Hf–N bonds exchanged with O–H: what does the reaction enthalpy do when one thing is changed?

LECTURER: An alkylamide of hafnium meets surface hydroxyls, and n of its four ligands leave as amine:

Hf(NR₂)₄ + n s–OH → (s–O)ₙHf(NR₂)₄₋ₙ + n HNR₂

Here R is an alkyl group, s is a surface site and n runs from 1 to 4. D is the enthalpy needed to break a bond into two radicals, so D is positive. ΔH is products minus reactants, per hafnium centre, so a negative ΔH means heat released. All enthalpies refer to one temperature.

STUDENT: And you want ΔH from four bond enthalpies?

LECTURER: Yes, under two premises. Each kind of bond has one D, whatever else is attached to the hafnium. And no other bond or interaction changes in the reaction. Here is the question.

The base case has n = 2. The model uses these assumed bond enthalpies:

D(Hf–N) = 3.8 eV
D(O–H) = 4.8 eV
D(Hf–O) = 5.4 eV
D(N–H) = 4.0 eV

Each of the four has an assumed standard uncertainty u = 0.1 eV, and their errors are uncorrelated with zero mean. Starting from the base case each time, predict the sign and size of the response to these changes:

1. n goes from 2 to 3.
2. D(Hf–N) rises by 0.3 eV.
3. D(O–H) falls by 0.3 eV.
4. D(Hf–N) and D(Hf–O) both rise by 0.3 eV.
5. The two exchange steps get separately estimated enthalpies with independent errors, instead of one shared estimate.
6. The shared estimate stays, but each step adds an independent error of its own.

For the first four, give the response of ΔH. For the first and the last two, give the response of its uncertainty.

STUDENT: Before I predict anything, I want to see where the signs come from. Why do the bonds of the reactants enter with a plus?

LECTURER: Write the enthalpy of every species from its radicals. Let h(F) belong to the fragment Hf(NR₂)₄₋ₙ with n open valences, h(L) to the radical NR₂, h(Z) to a surface site ending in an oxygen radical, and h(H) to a hydrogen atom. Joining two radicals lowers the enthalpy by D. So

reactants: h(F) + n h(L) − n D(Hf–N) + n [h(Z) + h(H) − D(O–H)]
products: h(F) + n h(Z) − n D(Hf–O) + n [h(L) + h(H) − D(N–H)]

Subtract the first line from the second. Every h cancels, and what remains is

ΔH = n B, with B = D(Hf–N) + D(O–H) − D(Hf–O) − D(N–H).

STUDENT: So B is the enthalpy of one exchange. In the model it is −0.800 eV, and the base case has ΔH = −1.60 eV.

LECTURER: Right. Now the uncertainty of B. Its error is the error of D(Hf–N) plus that of D(O–H), minus the other two. Uncorrelated errors add in their squares, and a minus sign disappears on squaring. The standard uncertainty of B is therefore

σ = √(4u²) = 2u = 0.200 eV.

STUDENT: Then two exchanges have √2 times that uncertainty. Random errors partly cancel.

LECTURER: Which two errors would cancel? You took B from one set of four numbers and used it twice.

STUDENT: Oh. If B is too high by some amount, it is too high by that same amount in both steps.

LECTURER: So the total error is n times the error of B, and the standard uncertainty is

U(shared) = n σ.

In the base case that is 0.400 eV. Now take change 1, and reason before you calculate.

CHANGE 1: A THIRD LIGAND

STUDENT: B is negative, so one more exchange makes ΔH more negative, by one B. The uncertainty grows by one σ. But surely the larger heat makes me more confident that the reaction is exothermic?

LECTURER: Compare the heat with its uncertainty. Their ratio is n|B|/(nσ) = |B|/σ.

STUDENT: The n cancels. I gain no confidence from it. Let me put in the numbers:

ΔH = 3B = −2.40 eV, a change of −0.800 eV
U(shared) = 3σ = 0.600 eV, a change of +0.200 eV
|ΔH|/U(shared) = 4 before and 4 after

CHANGE 2: A STRONGER Hf–N BOND

STUDENT: The bond to be broken costs more, so ΔH moves up, toward zero. Two such bonds break, so the shift is twice the change in D:

change in ΔH = +2 × 0.3 eV = +0.600 eV
ΔH = −1 eV

The model reaction is still exothermic. With n = 4 there would be twice the heat to spend, so could each Hf–N bond be strengthened twice as far before ΔH reaches zero?

LECTURER: Set the changed enthalpy to zero: n(B + x) = 0, where x is the rise in D(Hf–N). What is x?

STUDENT: x = −B = 0.800 eV, with no n in it. There is more heat, but there are also more bonds to pay for.

CHANGE 3: A WEAKER O–H BOND

STUDENT: Now a bond that has to be broken costs less. ΔH should become more negative, again by twice the change:

change in ΔH = −2 × 0.3 eV = −0.600 eV
ΔH = −2.20 eV

LECTURER: Good. And if D(N–H) had fallen by the same amount instead?

STUDENT: That bond is formed, so less heat would come back. ΔH would move up by 0.600 eV. The same weakening has opposite effects, depending on the side of the reaction on which the bond stands.

CHANGE 4: BOTH HAFNIUM BONDS STRONGER

STUDENT: The hafnium bonds are stronger all round, so I would expect more heat.

LECTURER: Follow one exchange. What do you pay, and what do you get back?

STUDENT: I pay 0.3 eV more to break Hf–N and get 0.3 eV more from forming Hf–O. The response is zero. By calculation, ΔH = −1.60 eV, as in the base case.

But now I object. Suppose the shift is an error, made equally in both hafnium entries. It is a common error, and it has just cancelled. You told me that common errors grow as n.

LECTURER: The word "common" needs an object. Your error is common to two entries with opposite signs inside B. It cancels before B is multiplied by anything. The error that grows as n is the one left in B after such cancellations, and it is common to the n steps.

STUDENT: So first I find the error of B, with all correlations between the four entries. Then I ask how the errors of the steps are related.

LECTURER: In that order. If the two hafnium entries acquire an extra shared error, σ remains 2u, and U(shared) remains 2nu.

CHANGE 5: SEPARATE ESTIMATES FOR THE STEPS

LECTURER: Now estimate the first exchange and the second exchange separately. Let both estimates have the value B and the standard uncertainty σ, but let their errors be independent.

STUDENT: ΔH is still 2B. Now an error in one step can be offset by an error in the other, so the uncertainty should fall. Is this where my square root belongs?

LECTURER: It is. The total error is a sum of n different errors. Its variance is the sum of n variances σ², because the covariances are zero. Hence

U(independent) = √(nσ²) = √n σ.

STUDENT: For n = 2 the uncertainty falls from 0.400 eV to 0.283 eV, a factor of 1/√2. May I tabulate all four values of n?

n = 1: ΔH = −0.800 eV; shared 0.200 eV; independent 0.200 eV
n = 2: ΔH = −1.60 eV; shared 0.400 eV; independent 0.283 eV
n = 3: ΔH = −2.40 eV; shared 0.600 eV; independent 0.346 eV
n = 4: ΔH = −3.20 eV; shared 0.800 eV; independent 0.400 eV

From one ligand to four, the shared uncertainty grows fourfold and the independent one twofold.

LECTURER: And the ratio of heat to uncertainty?

STUDENT: With independent errors it is n|B|/(√n σ) = √n |B|/σ. Here more ligands do make the sign of ΔH more secure. With the shared error they did not.

CHANGE 6: A SHARED ERROR PLUS SCATTER

LECTURER: Go back to one B for all steps, but relax the first premise. The true enthalpy of an exchange may now differ from step to step. The estimate then misses each step by a shared error of standard uncertainty σ plus an error belonging to that step. Give the second part an assumed standard uncertainty τ = 0.3 eV, independent between steps and independent of the shared part.

STUDENT: The estimate nB does not move. The uncertainty must rise, since the added error is independent of the shared one. For n = 2 the shared part is 2σ and the new part is √2 τ. Do I add them?

LECTURER: They are independent of each other, so add the squares:

U² = n²σ² + nτ².

STUDENT: Then U rises from 0.400 eV to 0.583 eV. That is less than the plain sum of the two parts, 0.824 eV.

Which part matters more?

LECTURER: Set them equal: n²σ² = nτ², which gives n = τ²/σ².

STUDENT: That is 2.25. So at n = 2 the scatter is the larger part, and at n = 3 the shared error has overtaken it. If I now double n from 2 to 4, does U grow by √2 or by 2?

LECTURER: Reason first. One part of U² grows fourfold, the other twofold.

STUDENT: Then U² grows by a factor between two and four, and U by a factor between √2 and 2. The calculation gives U = 1 eV at n = 4, a factor of 1.71.

The standard uncertainty of ΔH is plotted against n, with its shared part and its scatter, for σ = 0.200 eV and τ = 0.3 eV. The two parts cross at n = 2.25: the scatter is larger to the left, the shared error to the right. Only whole n has a meaning here, so dots mark the total U at those values, and the lines are guides between them.

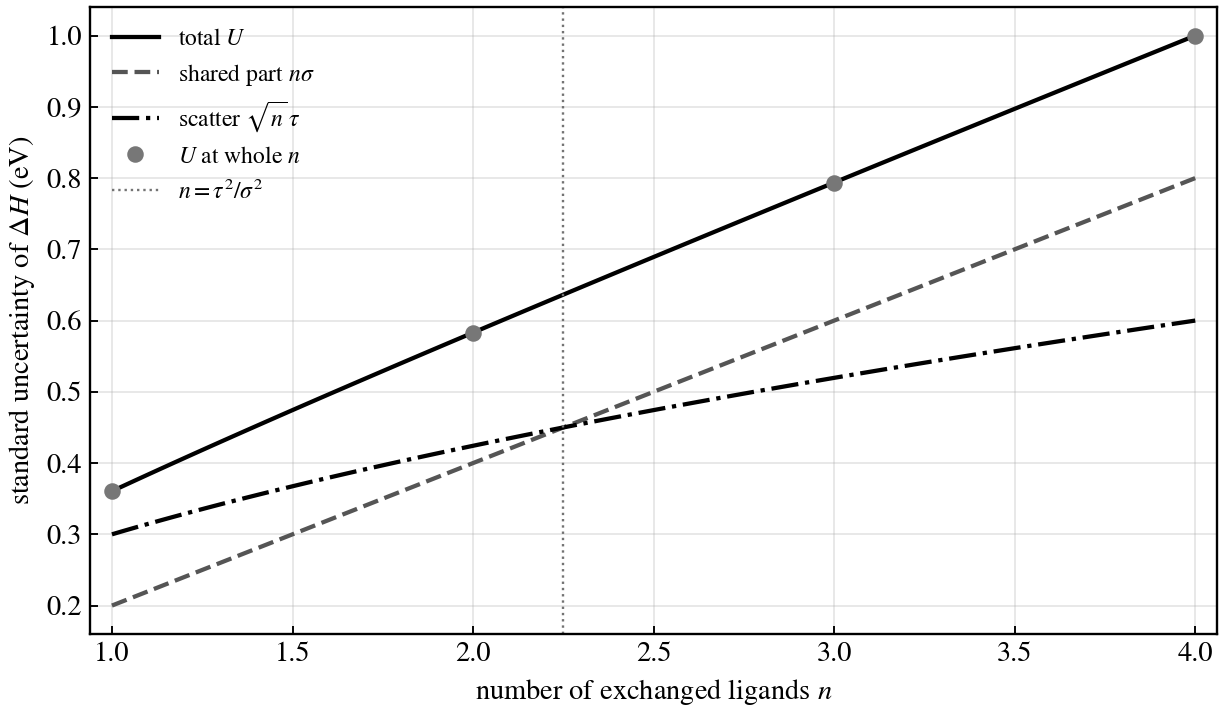

LECTURER: Now use that to decide what to improve. Suppose all four ligands exchange, and you can halve either σ or τ.

STUDENT: At n = 4 the shared part is 4σ = 0.800 eV and the scatter is 2τ = 0.600 eV. Halving σ brings U down to 0.721 eV. Halving τ brings it down to 0.854 eV. In this model I should improve the four bond enthalpies behind B first.